Haze of a polished wafer from band-limited roughness

The haze H of a wafer is defined here as the power scattered into a collector divided by the power incident on the wafer. The collector leaves out the specular beam. This guide derives

H = R₀ (4π s cos θ / λ)²

for a smooth opaque wafer. Here R₀ is the specular reflectance at the angle of incidence θ, λ is the wavelength in air, and s is the rms roughness carried by the spatial frequencies that scatter into the collector. At each stop marked "Predict", cover the lines below it and write down your own answer first.

1. Premises and conventions

Geometry. The mean surface is the plane z = 0, with z pointing out of the wafer. The real surface is z = h(r), where r = (x, y). Air, with refractive index taken as 1, lies above it. The wafer, with complex relative permittivity ε, lies below.

Opacity. The wafer absorbs enough that no light returns from its back face. It can then be treated as filling the whole lower half-space.

Waves. The time factor is exp(−iωt), and k = 2π/λ. Light is described by a scalar field u that obeys

∇²u + k²u = 0 in air,
∇²u + εk²u = 0 in the wafer.

Both u and its derivative normal to the surface are continuous across z = h. For s-polarised light on ridges perpendicular to the plane of incidence, these conditions follow from Maxwell's equations. There u is the electric field along the ridges, which is tangential and so continuous. The tangential magnetic field is proportional to the normal derivative of u, with the same factor on both sides of a non-magnetic interface. For roughness in two dimensions the scalar description is a premise.

Smoothness. The heights satisfy k|h| ≪ 1 and k√|ε| |h| ≪ 1, and the slopes of h are small compared with 1. The field is kept to first order in h. Inside the collector, the first-order field is taken to dominate the fields of higher order.

Near-specular scatter. The collected light leaves close to the specular direction. This premise enters in section 7, and everything before that does without it.

2. Splitting the roughness into spatial frequencies

Take a square of side L on the wafer and continue h periodically beyond it. Then

h(r) = Σ ĥ(q) exp(iq·r),

where q runs over the vectors 2π(m, n)/L with integers m and n. The spatial frequency is f = q/2π. Measuring height from the mean plane makes ĥ(0) = 0, and since h is real, ĥ(−q) is the complex conjugate of ĥ(q).

Predict: what is the mean square height in terms of the coefficients ĥ(q)?

Multiply the series by its complex conjugate and average over the square. The product of the terms q and q′ contains exp(i(q − q′)·r), whose average is 0 unless q = q′. Hence

⟨h²⟩ = Σ |ĥ(q)|².

Each spatial frequency therefore owns a separate share of the mean square height. Let B be the set of vectors q whose scattered light enters the collector. The band-limited roughness s is defined by

s² = Σ |ĥ(q)|² over q in B.

In the language of a two-sided power spectral density, W(f) = L²|ĥ(q)|². Each vector f occupies an area 1/L² in the frequency plane, so for large L the sum becomes s² = ∫ W(f) d²f over the band.

Predict: a surface h = a cos(Qx) has mean square height a²/2. If the collector catches the light from q = +Q but misses that from q = −Q, what is s²?

The cosine has two coefficients, each equal to a/2. One of them counts, so s² = a²/4. The two signs of q are separate members of the band.

3. The flat wafer

Let K be the in-plane part of the incident wavevector, with |K| = k sin θ. The vertical wavenumbers are

p₀ = k cos θ in air,
w₀ = √(εk² − |K|²) in the wafer, with the root that has a non-negative imaginary part.

For h = 0 the field is

u₀ = exp(iK·r) [exp(−ip₀z) + r₀ exp(ip₀z)] in air,
u₀ = exp(iK·r) t₀ exp(−iw₀z) in the wafer.

The first term travels down towards the wafer, the second travels up, and the third travels down and decays with depth.

Predict: which two equations fix r₀ and t₀?

Continuity of u₀ at z = 0 gives 1 + r₀ = t₀. Continuity of ∂u₀/∂z gives p₀(1 − r₀) = w₀t₀. Substituting the first equation into the second and solving,

r₀ = (p₀ − w₀)/(p₀ + w₀),
t₀ = 2p₀/(p₀ + w₀).

The specular reflectance is R₀ = |r₀|².

4. What a small height does at the boundary

Write u = u₀ + u₁, where u₁ is linear in h. The boundary conditions hold at z = h, while the plane waves are simplest at z = 0. We therefore continue the field on each side to z = 0 and expand in h.

First, the conditions can be put in a convenient form. Since u agrees on both sides all along the surface, its derivatives along the surface agree as well. Its normal derivative agrees by premise. The whole gradient is therefore continuous, and in particular ∂u/∂z is.

Let square brackets denote the value at z = 0 in air minus the value at z = 0 in the wafer. To first order in h, the two conditions read

[u₁] + h [∂u₀/∂z] = 0,
[∂u₁/∂z] + h [∂²u₀/∂z²] = 0.

Predict: one of the two terms containing h vanishes. Which one?

The flat-wafer solution has a continuous first derivative, so [∂u₀/∂z] = 0 and hence [u₁] = 0. Its second derivative jumps, because the vertical wavenumber differs between the two media. Two derivatives multiply the field by −p₀² in air and by −w₀² in the wafer. At z = 0 the field on both sides is t₀ exp(iK·r), so

[∂²u₀/∂z²] = −(p₀² − w₀²) t₀ exp(iK·r).

The second condition becomes

[∂u₁/∂z] = h (p₀² − w₀²) t₀ exp(iK·r).

The roughness thus acts as a thin source sheet on a flat wafer, with a strength proportional to the local height.

5. The amplitude of each scattered wave

The source contains h(r) exp(iK·r), which is a sum of terms with in-plane wavevectors K + q.

Predict: in which direction does the light scattered by one vector q leave?

Its in-plane wavevector is K + q, so its vertical wavenumbers are

p(q) = √(k² − |K + q|²) in air,
w(q) = √(εk² − |K + q|²) in the wafer.

If |K + q| < k, the wave in air propagates at an angle θₛ to the normal, with k sin θₛ = |K + q|. This is the grating relation. It assigns each collected direction to one spatial frequency and so determines B.

No first-order wave arrives from outside, so u₁ consists of waves that leave the surface:

u₁ = Σ b(q) exp(i(K + q)·r + ip(q)z) in air,
u₁ = Σ b(q) exp(i(K + q)·r − iw(q)z) in the wafer.

The same b(q) stands on both lines because [u₁] = 0. Differentiating and taking the jump for a single q gives

i [p(q) + w(q)] b(q) = ĥ(q) (p₀² − w₀²) t₀.

Now insert t₀ = 2p₀/(p₀ + w₀) and factor p₀² − w₀² = (p₀ − w₀)(p₀ + w₀). One factor p₀ + w₀ cancels, leaving

b(q) = −2i p₀ ĥ(q) (p₀ − w₀)/(p(q) + w(q)).

Since p₀ − w₀ = r₀(p₀ + w₀), this is

b(q) = −2i p₀ r₀ ĥ(q) · (p₀ + w₀)/(p(q) + w(q)).

Predict: lift the whole flat wafer by a small constant height d. By what factor does the reflected amplitude change, and does the formula agree?

Moving the boundary to z = d changes the reflected wave to r₀ exp(−2ip₀d) exp(ip₀z). At z = d both waves in air then carry the common factor exp(−ip₀d), and the flat-wafer conditions hold there as before. To first order the reflected amplitude changes by −2ip₀r₀d. The formula gives the same value when q tends to 0 and ĥ is replaced by d, because the last fraction then equals 1. The factor 2 is the doubled path: light travels the changed distance down and up again.

6. From amplitudes to power

For a scalar wave, the power crossing a horizontal plane is proportional to the average of Im(u* ∂u/∂z), where u* is the complex conjugate of u. A wave of amplitude A and real vertical wavenumber p carries p|A|² in these units. The incident wave has amplitude 1 and carries p₀ downwards.

Predict: two scattered waves with different q overlap in space. Does their interference change the total collected power?

It does not. Their cross terms contain exp(i(q − q′)·r) and average to 0 over the square, as in section 2. The powers add.

The fraction of incident power scattered by one vector q is therefore

P(q) = [p(q)/p₀] |b(q)|² = 4p₀² R₀ |ĥ(q)|² G(q),

with

G(q) = [p(q)/p₀] · |(p₀ + w₀)/(p(q) + w(q))|².

The haze is the sum over the band:

H = 4p₀² R₀ Σ |ĥ(q)|² G(q) over q in B.

This is the leading result of the scalar model for any collected directions. The factor G holds all the dependence on scattering angle that is not already in the roughness spectrum.

7. The near-specular step

Predict: what happens to G when the scattered light leaves close to the specular beam?

From the definitions of the vertical wavenumbers,

p(q)² − p₀² = w(q)² − w₀² = |K|² − |K + q|².

Near-specular scatter means that this difference is small compared with both p₀² and |w₀|². Then p(q) ≈ p₀ and w(q) ≈ w₀, so G(q) ≈ 1. The sum reduces to the definition of s²:

H = 4p₀² R₀ s².

Since 2p₀ = 2k cos θ = 4π cos θ/λ,

H = R₀ (4π s cos θ / λ)².

This is the result. Roughness outside B adds nothing to s, because its light misses the collector.

Predict: the band-limited roughness is halved while everything else stays fixed. What happens to the haze?

It falls to one quarter, because the scattered amplitude is proportional to height and the power to its square.

8. A second route to the same coefficient

Suppose now that the height varies so slowly that each patch reflects like a flat wafer at its own level. By the lifting argument of section 5, the reflected field just above the mean plane is r₀ exp(−2ip₀h), apart from the factor exp(iK·r).

Predict: which part of this field is the specular beam?

It is the average over the surface, since every other spatial frequency leaves in another direction. Expanding the exponential and using ⟨h⟩ = 0,

⟨exp(−2ip₀h)⟩ ≈ 1 − 2p₀²⟨h²⟩.

Its squared modulus is 1 − 4p₀²⟨h²⟩ to second order in h. The phase factor itself has modulus 1, so the total reflected fraction stays R₀ when all waves leave near the specular direction. The fraction missing from the specular beam is

R₀ − R₀(1 − 4p₀²⟨h²⟩) = 4p₀² R₀ ⟨h²⟩.

This agrees with section 7 when the collector takes in every spatial frequency of the surface, for then s² = ⟨h²⟩. The first route counts the light that arrives in the collector, and the second counts the light that the specular beam has lost.

9. Bounding the near-specular error at normal incidence

At normal incidence K = 0, and G depends on the scattering angle θₛ alone. Put σ = sin²θₛ, c = √(1 − σ) = cos θₛ, v = √(ε − σ) and n = √ε. Then

G = c |1 + n|² / |c + v|².

Predict: does G rise or fall as the light leaves further from the normal?

Take the logarithm and differentiate with respect to σ. Since dc/dσ = −1/(2c) and dv/dσ = −1/(2v),

d ln(c + v)/dσ = −(1/c + 1/v)/(2(c + v)) = −1/(2cv).

The squared modulus contributes twice the real part of this logarithm, so

d ln G/dσ = −1/(2c²) + Re[1/(cv)].

Suppose |ε| > 5. Then |v|² ≥ |ε| − σ > 4, so |v| > 2 and

Re[1/(cv)] ≤ 1/(c|v|) < 1/(2c) ≤ 1/(2c²).

The derivative is negative. G starts at 1 in the specular direction and falls steadily as θₛ grows. If the collector extends to an outer angle θ₂, every collected wave has a G between G(θ₂) and 1. The first-order haze therefore lies between G(θ₂) R₀(4πs/λ)² and R₀(4πs/λ)².

10. Numerical illustration: polished gallium arsenide

Consider a model of a polished gallium arsenide wafer, lit at normal incidence with a wavelength of 532 nm. Its complex refractive index is assumed to be n = 4 + 0.3i, so the haze found below belongs to this model. The collector accepts light between 1° and 10° from the normal, all the way round. The rms roughness within the corresponding band is s = 0.2 nm. Roughness outside the band is assumed to satisfy the smoothness premises of section 1.

Step 1: the band. At normal incidence the grating relation gives |f| = sin θₛ/λ, so the spatial period is λ/sin θₛ. The collector responds to periods from 3.06 µm to 30.5 µm.

Step 2: the reflectance. With p₀ = k and w₀ = nk,

R₀ = |(1 − n)/(1 + n)|² = 0.362.

Step 3: the phase. The rms phase shift of the reflected light due to in-band roughness is

4πs/λ = 0.00472 rad.

Predict: before multiplying, decide whether the haze is larger or smaller than the square of this phase shift.

It is smaller, because R₀ is less than 1.

Step 4: the haze.

H = R₀ (4πs/λ)² = 8.086 × 10⁻⁶,

or 8.09 parts per million of the incident light.

Step 5: the near-specular error. Here |ε| = |n|² = 16.1, which exceeds 5, so the bound of section 9 applies. At the outer edge of the collector G = 0.9923. The first-order haze of the model therefore lies between 8.023 × 10⁻⁶ and 8.086 × 10⁻⁶, whatever the shape of the roughness spectrum within the band. If the power spectral density is assumed constant across the band, the sum with G included gives 8.054 × 10⁻⁶, which lies inside these bounds.

The scattering angle θₛ runs from the normal to grazing in this plot of G, with normal incidence and n = 4 + 0.3i held fixed. Up to the collector's outer edge at 10° the curve stays close to the near-specular value 1. Further out it drops away and reaches 0 at grazing, so the near-specular step would overstate the contribution of light collected there.

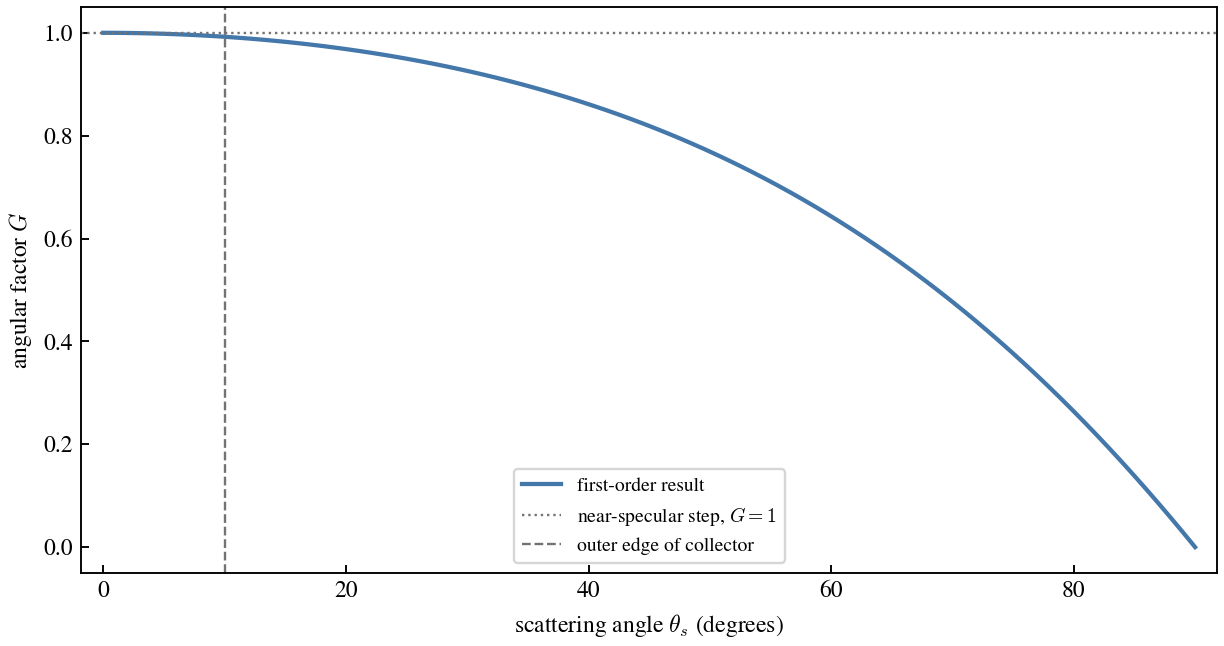

